\textbf{Student:} A void buried in silicon and fed with KOH through a fine hole is supposed to approach the Wulff--Jaccodine shape with an error of order $1/t$. But the hole appears nowhere in that statement. How can its width not matter?

\textbf{Lecturer:} It is hidden in a premise, so let us go through the proof. Let $\mathbf n$ be the unit normal pointing from the cavity into an unbounded crystal, and let the wall advance along it at a continuous, positive rate $R(\mathbf n)$. Edges and corners move as the viscosity solution of the level-set equation prescribes. Define
\begin{equation}
K=\{\mathbf x:\ \mathbf x\cdot\mathbf n\le R(\mathbf n)\ \text{for all }\mathbf n\}.
\end{equation}
Its points are velocities, so $tK$ is a region of space. Its support function $h_K(\mathbf n)=\max_{\mathbf x\in K}\mathbf x\cdot\mathbf n$ obeys $h_K\le R$. By Hopf's formula, a convex cavity with initial support function $h_0$ becomes
\begin{equation}
\Omega(t)=\{\mathbf x:\ \mathbf x\cdot\mathbf n\le h_0(\mathbf n)+tR(\mathbf n)\ \text{for all }\mathbf n\}.
\label{eq:hopf}
\end{equation}
Take $h_0=rh_K$, with a time $r>0$. Replacing $h_K$ by $R$ cannot shrink this set, replacing $R$ by $h_K$ cannot enlarge it, and both replacements give $(r+t)K$. So $rK$ grows into $(r+t)K$. By the comparison principle nested cavities stay nested, so any void with $rK\subset\Omega(0)\subset sK$, convex or not, obeys
\begin{equation}
(r+t)K\subset\Omega(t)\subset(s+t)K.
\label{eq:nest}
\end{equation}
Define the error $\varepsilon$ as the smallest number for which $\Omega\subset(1+\varepsilon)tK$. Then $r/t\le\varepsilon\le s/t$.

\textbf{Student:} I still see no chemistry.

\textbf{Lecturer:} It sits in the product $tR(\mathbf n)$ in \eqref{eq:hopf}, the time integral of a constant rate. That assumes the liquid keeps its composition while a growing wall is fed through a fixed hole. Let us drop the assumption and adopt a model instead. The KOH number density is $c_0$ in the bath and has a uniform value $c(t)$ in the cavity. The wall speed is $(c/c_0)R(\mathbf n)$, first order in $c$ for every orientation. The hole is a tube of radius $a$ and length $\ell$ with an inert lining, and it does not disturb the motion of the wall. KOH passes through it by steady diffusion with coefficient $D$, without flow. The crystal has $N$ atoms per unit volume, and dissolving one consumes $\nu$ units of KOH. Supply equals consumption at each instant, so changes in the amount stored in the cavity are left out.

\textbf{Student:} Then your proof collapses. Cavities of different size or shape can deplete their liquid differently, so you cannot compare the two at equal times.

\textbf{Lecturer:} Agreed, so I compare them at equal readings of an etch clock,
\begin{equation}
\tau(t)=\int_0^t\frac{c(t')}{c_0}\,dt'.
\end{equation}
Per unit of $\tau$ the wall advances by $R(\mathbf n)$, which is the original problem. Hence \eqref{eq:nest} holds with $\tau$ in place of $t$, and the error, now measured against $\tau K$, satisfies
\begin{equation}
\frac r\tau\le\varepsilon\le\frac s\tau .
\label{eq:err}
\end{equation}
Depletion slows all faces by the same factor and leaves $K$ unchanged.

\textbf{Student:} You have moved the difficulty into $\tau$. The concentration depends on which faces are exposed, so you need the whole history of the shape.

\textbf{Lecturer:} The volume is enough. Let $V(\tau)$ be the cavity volume and $V_0=V(0)$. Fick's law and the balance give
\begin{equation}
\frac{\pi a^2D}{\ell}\,(c_0-c)=\nu N\,\frac{dV}{dt}.
\end{equation}
Since $c/c_0=d\tau/dt$, this reads $1-d\tau/dt=Q^{-1}\,dV/dt$, which integrates to
\begin{equation}
t=\tau+\frac{V(\tau)-V_0}{Q},\qquad Q=\frac{\pi a^2Dc_0}{\nu N\ell}.
\label{eq:clock}
\end{equation}
Here $Q$ is the volume of crystal that the hole could dissolve per unit time with $c=0$. The elapsed time is a reaction time plus a supply time.

Now let $V_K$ be the volume of $K$. The nesting gives $V_K(r+\tau)^3\le V\le V_K(s+\tau)^3$. Therefore $\tau_-\le\tau\le\tau_+$, where
\begin{equation}
t=\tau_-+\frac{V_K(s+\tau_-)^3-V_0}{Q}
 =\tau_++\frac{V_K(r+\tau_+)^3-V_0}{Q}.
\label{eq:bracket}
\end{equation}
Both expressions increase with their argument, so each root is unique.

\textbf{Student:} And the first correction to $s/t$?

\textbf{Lecturer:} Divide \eqref{eq:clock} by $\tau$. To first order in $1/Q$ we may put $\tau=t$ in the supply term, so
\begin{equation}
\frac s\tau\simeq\frac st\,(1+\delta),\qquad
\delta=\frac{V(t)-V_0}{Qt},
\label{eq:delta}
\end{equation}
where $V(t)$ is the volume the cavity would have without depletion. It lies between $V_K(r+t)^3$ and $V_K(s+t)^3$, which brackets $\delta$. Once $\tau\gg s$, the initial void drops out and \eqref{eq:clock} becomes
\begin{equation}
t\simeq\tau+\frac{\tau^3}{T^2},\qquad T=\sqrt{\frac{Q}{V_K}}.
\end{equation}
For $s\ll t\ll T$, one iteration gives
\begin{equation}
\tau\simeq t\left(1-\frac{t^2}{T^2}\right),\qquad
\frac s\tau\simeq\frac st\left(1+\frac{t^2}{T^2}\right).
\end{equation}
There is your hole: $T$ is proportional to $a/\sqrt\ell$, so halving the radius quadruples the correction.

\textbf{Student:} But the slow faces bound the cavity, and they consume little. Perhaps $T$ is so long that none of this matters.

\textbf{Lecturer:} Take a model of silicon in KOH. In cubic axes, assume $R(\mathbf n)\ge\sqrt3\,v\max_i|n_i|$, with equality in the eight $\langle111\rangle$ directions, where $R=v$. Those eight planes enclose the octahedron $|x_1|+|x_2|+|x_3|\le\sqrt3\,v$. Its support function is $\sqrt3\,v\max_i|n_i|$, so no other plane cuts it, and it is $K$. Adding its eight corner tetrahedra gives $V_K=8(\sqrt3\,v)^3/6=4\sqrt3\,v^3$. A spherical void of radius $\rho$ touches the faces of $sK$ and the vertices of $rK$ when
\begin{equation}
s=\frac\rho v,\qquad r=\frac{\rho}{\sqrt3\,v}.
\end{equation}

Assume the round parameters $v=0.2$ nm/s, $N=5 \times 10^{22}$ cm$^{-3}$, $\nu=2$ and $D=2 \times 10^{-5}$ cm$^2$/s; the results are then the model's. Let $c_0=3 \times 10^{21}$ cm$^{-3}$ and $\rho=500$ nm, and let a hole with $a=100$ nm run straight down from the surface for $\ell=50$ $\mu$m to the void. Then $r=0.401$ h, $s=0.694$ h, $Q=0.0377$ $\mu$m$^3$/s and $T=7.24$ h. Equations \eqref{eq:bracket} and \eqref{eq:delta} give these ranges:

\begin{center}
\begin{tabular}{cccccc}
$t$ (h) & $\tau$ (h) & $t/\tau-1$ & $\delta$ & $s/t$ & $s/\tau_-$\\
\hline
1 & 0.923--0.956 & 0.046--0.083 & 0.049--0.089 & 0.69 & 0.75\\
6 & 4.01--4.18 & 0.44--0.49 & 0.83--0.95 & 0.12 & 0.17\\
24 & 8.62--8.86 & 1.71--1.78 & 11.5--12.0 & 0.029 & 0.081
\end{tabular}
\end{center}

The third column is the full relative increase of the error bound, and $\delta$ is its first-order estimate. After 1 h the increase is below a tenth. After 24 h the bound has more than doubled.

\textbf{Student:} In that last row $\delta$ overshoots the full increase. With the expansion gone, how do you know that the shape still converges?

\textbf{Lecturer:} From \eqref{eq:bracket}, which involves no expansion. As $t\to\infty$ in the unbounded crystal, both roots grow without limit and the cubic terms dominate, so
\begin{equation}
\tau\sim(T^2t)^{1/3},\qquad V\sim Qt,\qquad
\frac s\tau\sim\frac{s}{(T^2t)^{1/3}}.
\end{equation}
By \eqref{eq:err} the error tends to zero, and the lower bound $r/\tau$ shows that it falls as $t^{-1/3}$ and no faster. In our example the bound $s/\tau$ reaches 0.05 at $\tau=13.9$ h. With a constant rate that would be the elapsed time. Through the hole it takes between 69.5 and 73.0 h.

\textbf{Student:} Unless the cavity has broken through to the surface by then.

\textbf{Lecturer:} No point of it is farther from the centre than $\sqrt3\,v(s+\tau)=18.2$ $\mu$m, which is less than $\ell$, so it is still buried. With a uniform concentration and a rate that scales equally for all orientations, the limiting shape remains $K$. The size $tK$ and the $1/t$ law belong to the window $s\ll t\ll T$; for $t\gg T$ and $\tau\gg s$, the clock reads $\tau\simeq(T^2t)^{1/3}$, and the error measured against $\tau K$ is of order $s/(T^2t)^{1/3}$.

Compare the constant-rate bound $s/t$ with the bounds $r/\tau_+$ and $s/\tau_-$ that enclose the error when the void is fed through the hole, plotted against time for our example with $\rho=500$ nm, $a=100$ nm and $\ell=50$ $\mu$m. The upper bound follows $s/t$ at first, bends away around $T=7.24$ h and approaches $s/(T^2t)^{1/3}$. At long times even the lower bound lies well above $s/t$, so the shape still converges, but more slowly than a constant rate would allow.

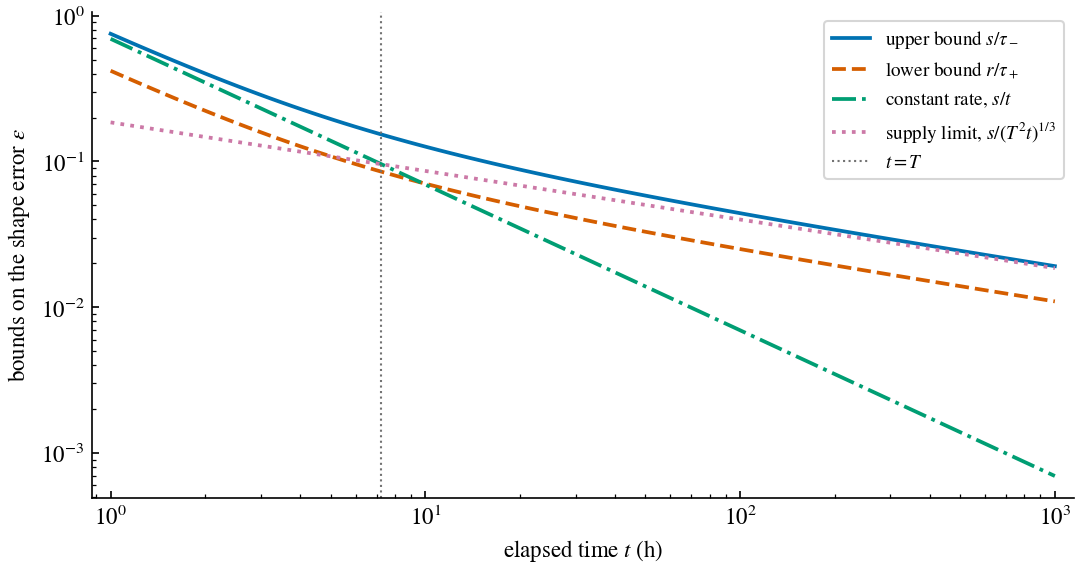

